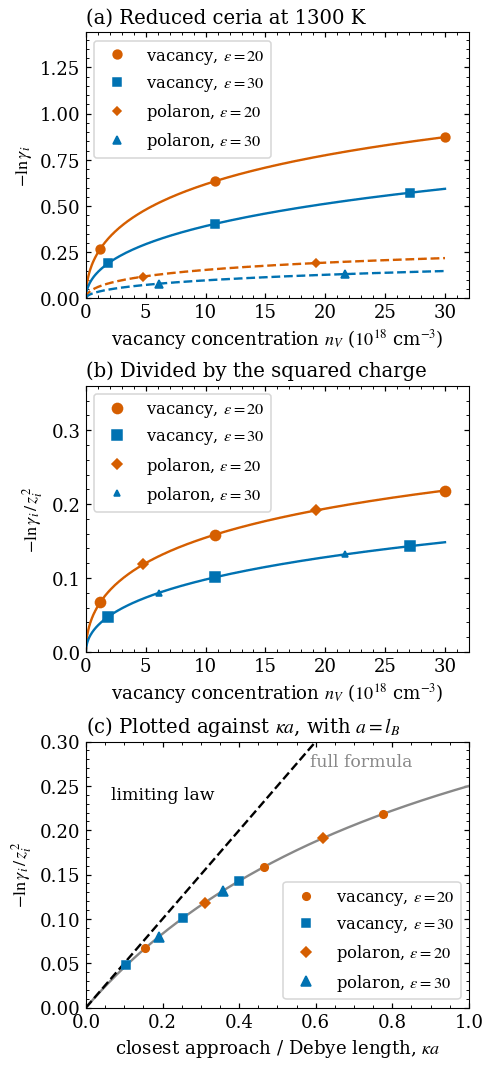

In reduced ceria, each doubly charged oxygen vacancy is compensated by two singly charged electron polarons. The curves come from a linearised mean-field model of screening between free defects, with illustrative dielectric constants $\varepsilon$. Here $\gamma_i$ is the activity coefficient of species $i$, $z_i$ its charge, $1/\kappa$ the Debye length and $a$ the closest approach of mobile charges. The model sets $a=l_B$, the distance at which two unit charges interact with energy $kT$ in the dielectric.

## Exercise

**1.** In (a), compare the solid and dashed curves of one colour at the right-hand end. What power of the charge do they imply, and what is its physical origin?

**2.** In (b), start at the rightmost blue square and find the concentration at which the orange curve has the same height. Suppose that the curves depend only on $n_V/\varepsilon^p$. Determine $p$, test it from the middle blue square, and explain its value.

**3.** A crystal with $\varepsilon=25$ contains $n_V=10.8\times10^{18}$ cm$^{-3}$ at 1300 K. Use the middle orange circle in (c) to find its position on the horizontal axis. What is $\gamma$ for the vacancy, and what would the limiting law give?

## Solution

**1.** The orange curves end near 0.87 and 0.22, a ratio of 4. The charges differ by a factor of 2, so $-\ln\gamma_i\propto z_i^2$. One factor of $z_i$ sets the strength of the opposite cloud that the defect gathers; the other is the charge on which that cloud's potential acts.

**2.** The square lies at $n_V\approx27$, and the orange curve reaches its height at about 8, both in units of $10^{18}$ cm$^{-3}$. Thus

$$p=\frac{\ln(27/8)}{\ln(30/20)}\approx3.$$

From the middle square, the concentrations are about 10.8 and 3.2, again a ratio near $1.5^3$.

The cube has two sources. Since $\kappa^2\propto l_Bn_V$ and $a=l_B\propto1/\varepsilon$,

$$\kappa a\propto l_B^{3/2}n_V^{1/2}\propto\left(\frac{n_V}{\varepsilon^3}\right)^{1/2}.$$

The collapse in (c) therefore relies on $a$ following $l_B$. With a fixed $a$, the formula would saturate at $l_B/(2a)$, a different height for each $\varepsilon$, and no horizontal stretch could unite the curves.

**3.** The middle orange circle has $\kappa a\approx0.46$ and belongs to the same $n_V$ at $\varepsilon=20$. Changing only $\varepsilon$ gives

$$\kappa a\approx0.46\left(\frac{20}{25}\right)^{3/2}\approx0.33.$$

There the grey curve stands at about 0.125. Restoring the vacancy's factor $z^2=4$,

$$\gamma\approx e^{-4(0.125)}\approx0.61.$$

The dashed line gives 0.165, hence $\gamma\approx e^{-0.66}\approx0.52$. It overstates the stabilisation because it lets the screening cloud extend right up to the defect, whereas the full formula keeps the cloud outside $a$. Even with a Debye length three times $a$, that excluded core matters.